\section*{Adiabatic polaron: independence of ionic masses and the multimode sum rule}

\subsection*{1. Premises and conventions}

One excess electron is added to an insulating crystal. SI units, $e>0$.

\begin{itemize}
\item Periodic supercell of $N_p$ unit cells of volume $\Omega$; cell $p$ sits at $\mathbf R_p$. The index $i=(\kappa,\alpha)$ labels atom and Cartesian direction, $M_i=M_\kappa$, and $u_{ip}$ is the displacement.
\item Adiabatic treatment: the kinetic energy of the nuclei is dropped.
\item The lattice energy is kept to second order in $u$, with force constants $C_{ip,jp'}$. The potential felt by the electron is kept to first order, with derivatives $\partial V/\partial\tau_{ip}$.
\item Band energies $\varepsilon_{n\mathbf k}$, force constants and potential derivatives come from a clamped-nuclei Hamiltonian. It contains nuclear charges and positions, but no nuclear masses.
\item A finite set of bands is kept. The point $\mathbf q=0$, where every cell moves alike, is left out of the displacements.
\item The undistorted lattice is stable: $C(\mathbf q)$, defined below, is positive definite for each $\mathbf q\neq0$.
\end{itemize}

Fourier conventions:
\begin{equation}
u_{ip}=\frac1{N_p}\sum_{\mathbf q\ne0}e^{i\mathbf q\cdot\mathbf R_p}U_i(\mathbf q),\qquad
C_{ij}(\mathbf q)=\sum_p C_{i0,jp}\,e^{i\mathbf q\cdot\mathbf R_p},\qquad
\partial_{i\mathbf q}V=\sum_p e^{i\mathbf q\cdot\mathbf R_p}\frac{\partial V}{\partial\tau_{ip}} .
\end{equation}
Real displacements require $U(-\mathbf q)=U^*(\mathbf q)$.

The electron state is
\begin{equation}
\psi=\frac1{\sqrt{N_p}}\sum_{n\mathbf k}A_{n\mathbf k}\psi_{n\mathbf k},\qquad
\frac1{N_p}\sum_{n\mathbf k}|A_{n\mathbf k}|^2=1,
\end{equation}
with $\psi_{n\mathbf k}$ normalised in the supercell. Define
\begin{equation}
d_{i,mn}(\mathbf k,\mathbf q)=\langle\psi_{m\mathbf k+\mathbf q}|\partial_{i\mathbf q}V|\psi_{n\mathbf k}\rangle,\qquad
F_i(\mathbf q)=\langle\psi|\partial_{i\mathbf q}V|\psi\rangle
=\frac1{N_p}\sum_{mn\mathbf k}A^*_{m\mathbf k+\mathbf q}\,d_{i,mn}(\mathbf k,\mathbf q)\,A_{n\mathbf k}.
\label{eq:F}
\end{equation}
Since $\partial_{i,-\mathbf q}V=(\partial_{i\mathbf q}V)^\dagger$, we have $F(-\mathbf q)=F^*(\mathbf q)$.

\subsection*{2. Eliminating the lattice}

Lattice periodicity makes the elastic energy diagonal in $\mathbf q$. Pairing $\mathbf q$ with $-\mathbf q$ in the coupling term gives
\begin{equation}
E[A,U]=\frac1{N_p}\sum_{n\mathbf k}|A_{n\mathbf k}|^2\varepsilon_{n\mathbf k}
+\frac1{N_p}\sum_{\mathbf q\neq0}\Big[\tfrac12U^\dagger CU+\tfrac12\big(F^TU+U^\dagger F^*\big)\Big].
\end{equation}
At fixed $A$, put $U=-C^{-1}F^*+\delta$. The terms linear in $\delta$ cancel, because $C$ is Hermitian, and the bracket becomes
\begin{equation}
\tfrac12\,\delta^\dagger C\,\delta-\tfrac12F^TC^{-1}F^* .
\end{equation}
As $C$ is positive definite, the minimum is at $\delta=0$:
\begin{equation}
U(\mathbf q)=-C^{-1}(\mathbf q)F^*(\mathbf q),
\label{eq:U}
\end{equation}
\begin{equation}
E[A]=\frac1{N_p}\sum_{n\mathbf k}|A_{n\mathbf k}|^2\varepsilon_{n\mathbf k}
-\frac1{2N_p}\sum_{\mathbf q\neq0}F^T(\mathbf q)C^{-1}(\mathbf q)F^*(\mathbf q).
\label{eq:E}
\end{equation}

\textbf{Mass independence.} No ionic mass enters \eqref{eq:E}. The functional is continuous on a finite-dimensional sphere, so a minimum exists. The set of minimising $A$ is the same for every choice of masses. So is the formation energy
\begin{equation}
E_f=\min_AE[A]-\varepsilon_{\rm min},
\end{equation}
where $\varepsilon_{\rm min}$ is the band bottom. By \eqref{eq:U}, the displacements belonging to a given minimiser are mass independent too.

\subsection*{3. The same statement in phonon language}

Let $M$ be the diagonal mass matrix. Frequencies and orthonormal eigenvectors follow from
\begin{equation}
D=M^{-1/2}CM^{-1/2},\qquad De_\nu=\omega_\nu^2e_\nu ,
\end{equation}
and the coupling matrix element is
\begin{equation}
g_{mn\nu}(\mathbf k,\mathbf q)=\sum_i\Big(\frac{\hbar}{2M_i\omega_{\mathbf q\nu}}\Big)^{1/2}e_{i\nu}(\mathbf q)\,d_{i,mn}(\mathbf k,\mathbf q).
\end{equation}
Masses enter $g$ and $\omega$ separately. To see how they cancel, take any two vectors $a,b$ of potential derivatives and write $g_\nu[a]$, $g_\nu[b]$ for their couplings. Then
\begin{equation}
\frac{g_\nu[a]\,g_\nu[b]^*}{\hbar\omega_\nu}
=\frac1{2\omega_\nu^2}\,\big(a^TM^{-1/2}e_\nu\big)\big(e_\nu^\dagger M^{-1/2}b^*\big).
\end{equation}
Sum over $\nu$ and use $\sum_\nu e_\nu e_\nu^\dagger/\omega_\nu^2=D^{-1}=M^{1/2}C^{-1}M^{1/2}$:
\begin{equation}
\boxed{\;\sum_\nu\frac{g_\nu[a]\,g_\nu[b]^*}{\hbar\omega_\nu}=\tfrac12\,a^TC^{-1}b^*\;}
\label{eq:contraction}
\end{equation}
For $a=b=d$ this is $\sum_\nu|g_\nu|^2/\hbar\omega_\nu$: half the contraction of the potential derivatives with the inverse force-constant matrix.

With $G_\nu(\mathbf q)=N_p^{-1}\sum_{mn\mathbf k}A^*_{m\mathbf k+\mathbf q}\,g_{mn\nu}(\mathbf k,\mathbf q)A_{n\mathbf k}$, which is $g_\nu[F]$, equations \eqref{eq:E} and \eqref{eq:U} read
\begin{equation}
E[A]=\frac1{N_p}\sum_{n\mathbf k}|A_{n\mathbf k}|^2\varepsilon_{n\mathbf k}-\frac1{N_p}\sum_{\mathbf q\ne0,\nu}\frac{|G_\nu(\mathbf q)|^2}{\hbar\omega_{\mathbf q\nu}},
\label{eq:modes}
\end{equation}
\begin{equation}
U_i(\mathbf q)=-2\sum_\nu\Big(\frac{\hbar}{2M_i\omega_{\mathbf q\nu}}\Big)^{1/2}e_{i\nu}(\mathbf q)\,\frac{G_\nu^*(\mathbf q)}{\hbar\omega_{\mathbf q\nu}} .
\end{equation}

\subsection*{4. Long waves: the polar sum rule}

Further premises for $\mathbf q=q\hat{\mathbf q}$, $q\to0$:
\begin{itemize}
\item Strain is held fixed, the sum runs over optical modes, and the leading order in $1/q$ is kept.
\item $K$ is the real symmetric force-constant matrix at $\mathbf q=0$ and zero macroscopic field. It is positive except for its null vectors, the rigid translations.
\item Born charges $Z_{\kappa,\alpha\beta}$ (in units of $e$) obey $\sum_\kappa Z_{\kappa,\alpha\beta}=0$.
\end{itemize}
Write $z_{\kappa\beta}=\sum_\alpha\hat q_\alpha Z_{\kappa,\alpha\beta}$, $\varepsilon_\infty=\hat{\mathbf q}\cdot\boldsymbol\varepsilon_\infty\cdot\hat{\mathbf q}$, likewise $\varepsilon_0$ for the static permittivity, and $\eta=e^2/(\varepsilon_{\rm vac}\Omega)$.

\textbf{Potential.} Without free charge, the longitudinal electric displacement vanishes:
\begin{equation}
\varepsilon_{\rm vac}\varepsilon_\infty\mathcal E+\frac e\Omega z^TU=0
\quad\Rightarrow\quad
\mathcal E=-\frac{e\,z^TU}{\varepsilon_{\rm vac}\Omega\,\varepsilon_\infty}.
\label{eq:field}
\end{equation}
From $\mathcal E=-iq\phi$, the electron energy is $-e\phi=-ie\mathcal E/q$. For an intraband element the periodic Bloch factors overlap to unity as $q\to0$, hence
\begin{equation}
d_i=\frac{i\eta}{q\,\varepsilon_\infty}\,z_i .
\label{eq:d}
\end{equation}

\textbf{Force constants.} The force on the ions is $-KU+ez\mathcal E$. Inserting \eqref{eq:field},
\begin{equation}
C=K+\frac{\eta}{\varepsilon_\infty}\,zz^T .
\label{eq:C}
\end{equation}

\textbf{Static permittivity.} The charge sum rule makes $z$ orthogonal to rigid translations, so $Kw=z$ has a solution $w$. A static field $\mathcal E\hat{\mathbf q}$ displaces the ions by $e\mathcal E w$, which adds the polarisation $(e^2/\Omega)(z^Tw)\mathcal E$ along $\hat{\mathbf q}$. Therefore
\begin{equation}
\varepsilon_0=\varepsilon_\infty+\eta s,\qquad s=z^Tw .
\label{eq:eps}
\end{equation}

\textbf{Inversion.} Solve $Cy=z$ with the trial form $y=cw$:
\begin{equation}
c\Big(1+\frac{\eta s}{\varepsilon_\infty}\Big)z=z
\quad\Rightarrow\quad c=\frac{\varepsilon_\infty}{\varepsilon_0},\qquad
z^Ty=\frac{\varepsilon_\infty}{\varepsilon_0}\,\frac{\varepsilon_0-\varepsilon_\infty}{\eta}.
\label{eq:zy}
\end{equation}

\textbf{Zero modes.} $C$ has the rigid translations $t$ as its null vectors, so \eqref{eq:contraction} needs care. From $D(M^{1/2}y)=M^{-1/2}z$, each optical mode has $e_\nu^TM^{1/2}y=e_\nu^TM^{-1/2}z/\omega_\nu^2$. The null vectors $M^{1/2}t$ of $D$ have overlap $t^Tz=0$ with $M^{-1/2}z$. Completeness then gives
\begin{equation}
\sum_{\nu\,\rm opt}\frac{(e_\nu^TM^{-1/2}z)^2}{\omega_\nu^2}=z^Ty ,
\end{equation}
which is again free of masses.

\textbf{Result.} With \eqref{eq:d} and \eqref{eq:zy},
\begin{equation}
\sum_{\nu\,\rm opt}\frac{|g_\nu|^2}{\hbar\omega_\nu}
=\frac12\Big(\frac{\eta}{q\varepsilon_\infty}\Big)^2z^Ty
=\frac{\eta}{2q^2}\Big(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_0}\Big),
\end{equation}
that is,
\begin{equation}
\boxed{\;\sum_{\nu\,\rm opt}\frac{|g_\nu(\mathbf q)|^2}{\hbar\omega_\nu}
=\frac{2\pi e^2}{4\pi\varepsilon_{\rm vac}\,\Omega\,q^2}
\left[\frac1{\varepsilon_\infty(\hat{\mathbf q})}-\frac1{\varepsilon_0(\hat{\mathbf q})}\right]\;}
\label{eq:sum}
\end{equation}

\subsection*{5. Consequence for a large polaron}

Take a cubic crystal, one parabolic band of mass $m_b$ with its bottom at zero energy, and polar optical coupling alone. Let \eqref{eq:sum} hold at all $q$, with $g_\nu$ independent of $\mathbf k$, and extend the $\mathbf q$ integral to all space. Then $G_\nu=g_\nu\rho(\mathbf q)$, with $\rho(\mathbf q)=\langle\psi|e^{i\mathbf q\cdot\mathbf r}|\psi\rangle$. Define
\begin{equation}
Q=\frac{e^2}{4\pi\varepsilon_{\rm vac}}\Big(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_0}\Big).
\end{equation}
Replacing $N_p^{-1}\sum_{\mathbf q}$ by $\Omega\int d^3q/(2\pi)^3$ turns \eqref{eq:modes} into
\begin{equation}
E[\psi]=\frac{\hbar^2}{2m_b}\int|\nabla\psi|^2d^3r-\int\frac{d^3q}{(2\pi)^3}\,\frac{2\pi Q}{q^2}\,|\rho(\mathbf q)|^2 .
\end{equation}
The trial state $\psi\propto e^{-r^2/2\sigma^2}$ has $\rho=e^{-q^2\sigma^2/4}$, so
\begin{equation}
E(\sigma)=\frac{3\hbar^2}{4m_b\sigma^2}-\frac{Q}{\sqrt{2\pi}\,\sigma}.
\end{equation}
Setting $dE/d\sigma=0$ gives
\begin{equation}
\sigma_*=\frac{3\sqrt{2\pi}\,\hbar^2}{2m_bQ},\qquad
E_f\le E(\sigma_*)=-\frac{m_bQ^2}{6\pi\hbar^2}.
\label{eq:gauss}
\end{equation}
The inequality is the variational principle. All modes enter through $Q$, and $Q$ contains no ionic mass.

\subsection*{6. Numerical illustration: a model gate oxide with three polar LO modes}

Consider a model cubic perovskite gate oxide ABO$_3$ with $\hat{\mathbf q}$ along a cube axis. All its parameters are assumed. Oxygen P lies on the B--O line parallel to $\hat{\mathbf q}$; the other two oxygens form the pair T. Symmetry separates motion along $\hat{\mathbf q}$ from transverse motion. Modes in which the pair moves oppositely have $z^TM^{-1/2}e_\nu=0$ and drop out. This leaves the coordinates (A, B, P, T), where T is the common displacement of the pair and carries mass $2m_{\rm O}$.

\begin{itemize}
\item Lattice constant 3.9 \AA, $\varepsilon_\infty=5$, band mass $1.2\,m_e$.
\item Charges $z=(2.5,\,7,\,-5.5,\,-4)$, with sum zero.
\item Springs in eV/\AA$^2$: A--P 1, A--T 4, B--P 9, B--T 4, P--T 2. They are positive and connect all coordinates, so rigid translation is the single null vector of $K$.
\item Masses $m_{\rm A}=88$ amu, $m_{\rm B}=48$ amu. Set 1 has $m_{\rm O}=16$ amu; set 2 has a fictitious $m_{\rm O}=32$ amu.
\end{itemize}

\textbf{Route without masses.} Solving $Kw=z$ with $w_{\rm T}=0$ gives $s=5.02$ \AA$^2$/eV. With $\eta=3.05$ eV/\AA$^2$, equation \eqref{eq:eps} yields $\varepsilon_0=20.3$. The right side of \eqref{eq:sum}, multiplied by $q^2$, is 230 meV/\AA$^2$.

\textbf{Route through the modes.} Diagonalising $D$ with \eqref{eq:C} gives, with $T_\nu=q^2|g_\nu|^2/\hbar\omega_\nu$ in meV/\AA$^2$ and $\hbar\omega_\nu$ in meV:

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{set 1} & \multicolumn{2}{c}{set 2}\\
LO mode & $\hbar\omega_\nu$ & $T_\nu$ & $\hbar\omega_\nu$ & $T_\nu$\\
\hline
1 & 19.2 & 0.768 & 18.4 & 1.84\\
2 & 45.0 & 10.8 & 32.6 & 7.41\\
3 & 111 & 218 & 89.6 & 221\\
\hline
sum & & 230 & & 230\\
\hline
\end{tabular}
\end{center}

The heavier oxygen lowers all three frequencies, while both sums equal the mass-free value.

Does the sum stay fixed for oxygen masses between the two sets as well, while the frequencies shift? The figure shows $\sum_\nu T_\nu$ and the three LO frequencies against $m_{\rm O}$, each divided by its value in set 1, with $m_{\rm A}=88$ amu, $m_{\rm B}=48$ amu, the springs, the charges and $\varepsilon_\infty$ held fixed. The frequencies fall by different fractions, but the sum stays on a horizontal line at 1.

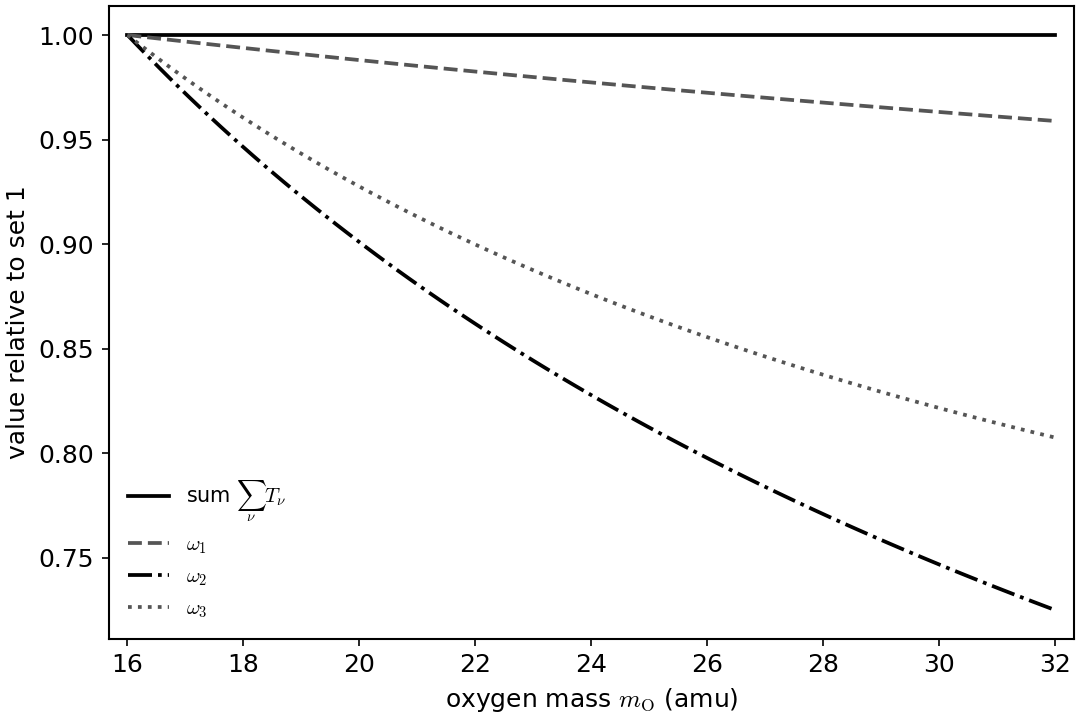

\textbf{Polaron.} Equation \eqref{eq:gauss} gives $\sigma_*=11.0$ \AA, which exceeds the lattice constant, and $E(\sigma_*)=-39.4$ meV. Both numbers hold for either set of masses.